# Elastic storage in the slow stress decay of a tin finish

Intermetallic growth loads a tin film and creep unloads it. Setting the two rates equal gives a stress that decays as $t^{-1/(2n)}$. This quasi-steady assumption discards the rate of change of the elastic strain. We restore that term and find its effect on the stress and on the decay exponent.

## Model

- A columnar tin film of thickness $h$ covers each face of a copper sheet of thickness $H$. The sheet stays flat by symmetry. Temperature and $h$ are held constant, and strains are small.
- The film stress is uniform and equibiaxial. It is counted positive in compression, $\sigma>0$, and is zero at $t=0$.
- Intermetallic growth consumes a tin thickness $k\sqrt t$. Each unit volume of tin consumed adds an excess volume $\beta>0$, spread through the film as a uniform, isotropic, stress-free strain.
- Creep shortens each in-plane direction at the rate $\dot\varepsilon_c=A\sigma^n$, with $n\ge1$. The coefficient $A$ is defined for this biaxial state.
- The elastic response is linear, with biaxial moduli $M_f$ for the film and $M_{\rm Cu}$ for the sheet. The copper does not creep.

The added volume strain is $\beta k\sqrt t/h$. Each direction takes one third of it:

$$e(t)=b\sqrt t,\qquad b=\frac{\beta k}{3h}.$$

Force balance puts the copper under a tension $2h\sigma/H$. Film and sheet share one in-plane strain, so

$$e-\varepsilon_c-\frac{\sigma}{M_f}=\frac{2h\sigma}{HM_{\rm Cu}}.$$

Collect the two compliances and differentiate in time:

$$\frac{\dot\sigma}{M}+A\sigma^n=\frac{b}{2\sqrt t},\qquad \frac1M=\frac1{M_f}+\frac{2h}{HM_{\rm Cu}}.\tag{1}$$

## Where the assumption enters

Drop $\dot\sigma/M$ from (1). The equation becomes algebraic, with the solution

$$\sigma_0(t)=\left[\frac{\beta k}{6hA\sqrt t}\right]^{1/n}\propto t^{-1/(2n)}.\tag{2}$$

This step removes both the modulus and the initial condition: $\sigma_0$ diverges at $t=0$, where the stress should vanish.

Evaluate the dropped term on (2). Since $\dot\sigma_0=-\sigma_0/(2nt)$ and $\dot e=e/(2t)$,

$$\frac{|\dot\sigma_0|/M}{\dot e}=\frac{\eta}{n},\qquad \eta\equiv\frac{\sigma_0}{Me}.$$

The small parameter $\eta$ is the elastic strain at the stress $\sigma_0$ divided by the swelling strain supplied so far. It falls as a power of time:

$$\eta=\left(\frac{t_c}{t}\right)^{(n+1)/(2n)},\qquad t_c=\left(2AM^nb^{\,n-1}\right)^{-2/(n+1)}.\tag{3}$$

At $t_c$ the creep-free stress $Mb\sqrt t$ meets $\sigma_0$. Call their common value $\sigma_c=Mb\sqrt{t_c}$.

## First correction

Put $x=\sqrt{t/t_c}$ and $s=\sigma/\sigma_c$. Equation (1) becomes

$$\frac{ds}{dx}=1-xs^n,\qquad s(0)=0.\tag{4}$$

In these variables (2) reads $s_0=x^{-1/n}$, and $\eta=x^{-(n+1)/n}$. Write $s=s_0\,u(\eta)$, so that $u=\sigma/\sigma_0$. Then $xs^n=u^n$, and (4) turns into

$$u^n=1+\frac{\eta}{n}\left[u+(n+1)\,\eta\frac{du}{d\eta}\right].\tag{5}$$

Insert the late-time expansion $u=1+a_1\eta+a_2\eta^2+\dots$ and match powers of $\eta$:

$$na_1=\frac1n,\qquad na_2+\frac{n(n-1)}{2}a_1^2=\frac{n+2}{n}\,a_1.$$

Hence $a_1=1/n^2$ and $a_2=(n+5)/(2n^4)$:

$$\boxed{\;\sigma=\sigma_0\left[1+\frac{\eta}{n^2}+\frac{n+5}{2n^4}\,\eta^2+O(\eta^3)\right]\;}\tag{6}$$

The first correction is positive. A falling stress releases elastic strain, and creep has to absorb this release as well as the new swelling. One factor $1/n$ comes from the slow decay of $\sigma_0$, which makes the extra creep rate a fraction $\eta/n$ of $\dot e$. The other comes from the $n$th root that converts a creep rate into a stress.

The logarithmic slope follows from (3) and (6):

$$-\frac{d\ln\sigma}{d\ln t}=\frac1{2n}\left[1+\frac{n+1}{n^2}\,\eta+O(\eta^2)\right].\tag{7}$$

At first order the relative change of the slope is $n+1$ times that of the stress. A creep exponent obtained by equating the slope to $1/(2n)$ is too low by $(n+1)\eta/n$ at this order.

The series has no free constant with which to meet the initial condition. To see what becomes of that condition, linearise (4) about $s_0$. A small difference $\Delta$ between two solutions obeys $d\Delta/dx=-nx^{1/n}\Delta$. To leading order in the exponent,

$$\Delta\propto\exp\left[-\frac{n^2}{(n+1)\,\eta}\right].\tag{8}$$

The memory of the initial stress thus fades faster than any power of $\eta$.

## Bounds on the correction

**Lower bound.** By (4), $s$ rises while it lies below $s_0$ and falls while it lies above. It starts below, and $s_0$ decreases to zero, so the curves meet. At a meeting $s$ has zero slope and $s_0$ has negative slope, so there is a single crossing, from below, and it is the stress maximum. Equation (2) therefore overestimates the stress before the maximum and underestimates it afterwards. Because $s<x$ for $x>0$, the maximum comes later than $t_c$ and lies below $\sigma_c$.

**Upper bound for $n=5$.** Take the trial curve $S=s_0(1+y)$ with $y=2\eta/25$, twice the first correction. Substitution gives

$$\frac{dS}{dx}-\left(1-xS^5\right)=\frac52\,y\left(1-3y+4y^2\right)+5y^4+y^5.$$

The quadratic has no real root, so the right side is positive for $y>0$. At a point of contact $S$ would have a greater slope than $s$. The solution starts below $S$ and so cannot reach it. After the stress maximum,

$$0<\frac{\sigma}{\sigma_0}-1<\frac{2\eta}{25}.\tag{9}$$

Since $\eta\to0$, this proves that the solution of (1) approaches (2) for $n=5$.

**Numerical check for $n=5$.** Integrate (4) by the trapezoidal rule with step $1/10$. The maximum falls between $t_c$ and $2t_c$. At $t=9t_c$ the excess $\sigma/\sigma_0-1$ is 1.13%. The first correction in (6) gives 1.07%, and the first two together give 1.13%.

Time, in units of $t_c$, runs along the logarithmic axis of the figure, which compares the integrated stress for $n=5$ with the quasi-steady stress (2), its first correction and the upper bound in (9). The integrated stress rises from well below $\sigma_0$ and crosses it at the maximum. It then stays between $\sigma_0$ and the bound and approaches the first-order curve.

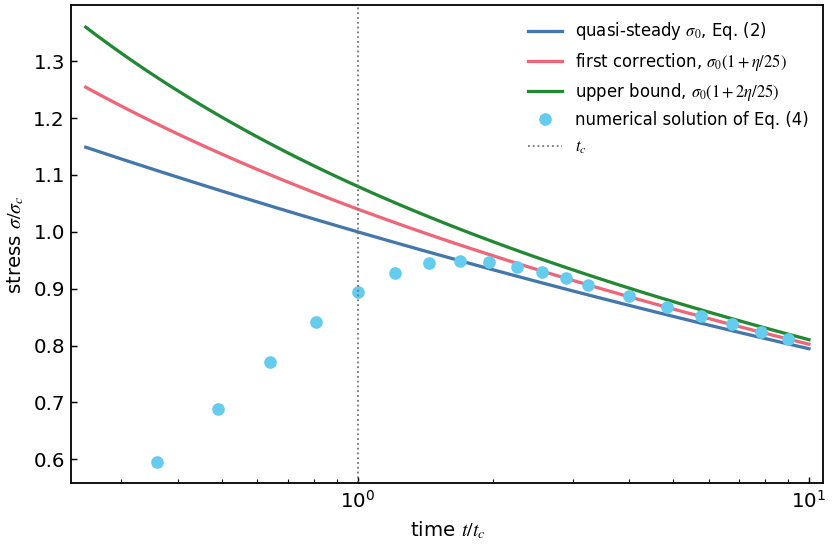

## Size for columnar tin on copper

Take $n=5$ at 25 °C. The following round values are assumed parameters of a model finish at that temperature, and the results below are the model's.

| Quantity | Assumed value |
|---|---|
| Film thickness $h$ | 10 µm |
| Sheet thickness $H$ | 200 µm |
| Tin consumed in the first day, which fixes $k$ | 50 nm |
| Swelling $\beta$ | 0.4 |
| Film modulus $M_f$ | 60 GPa |
| Creep rate at 10 MPa, which fixes $A$ | 1 × 10⁻⁹ s⁻¹ |

Assume also that the copper has a cube axis along the sheet normal. Zero normal stress makes the normal strain $-2C_{12}/C_{11}$ times the in-plane strain, so

$$M_{\rm Cu}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled room-temperature values $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke) give $M_{\rm Cu}$ = 115 GPa and $M$ = 57.0 GPa. The first correction is proportional to $1/M$, and the copper supplies 5.0% of it.

The scales are $t_c$ = 0.169 days and $\sigma_c$ = 15.6 MPa. Equations (2), (3), (6) and (7) then give:

| $t$ (days) | $\sigma_0$ (MPa) | $\eta$ | First correction $\eta/25$ (%) | Next term $\eta^2/125$ (%) | Slope correction $6\eta/25$ (%) |
|---|---|---|---|---|---|
| 1 | 13.1 | 0.345 | 1.38 | 0.095 | 8.3 |
| 3 | 11.7 | 0.178 | 0.713 | 0.025 | 4.3 |
| 10 | 10.4 | 0.0866 | 0.346 | 0.0060 | 2.1 |
| 30 | 9.32 | 0.0448 | 0.179 | 0.0016 | 1.1 |

Every row lies after the stress maximum, so (9) applies. In every row the next term is less than a tenth of the first correction. 

After one day, elastic storage raises the stress by 0.18 MPa at first order, and it lowers the creep exponent read from the slope by 0.41. The first correction to the stress falls to 1% at $t=4^{5/3}t_c$, which is 1.7 days. By (9), the quasi-steady stress (2) is within 1% of the solution of (1) at all times beyond $8^{5/3}t_c$, which is 5.4 days.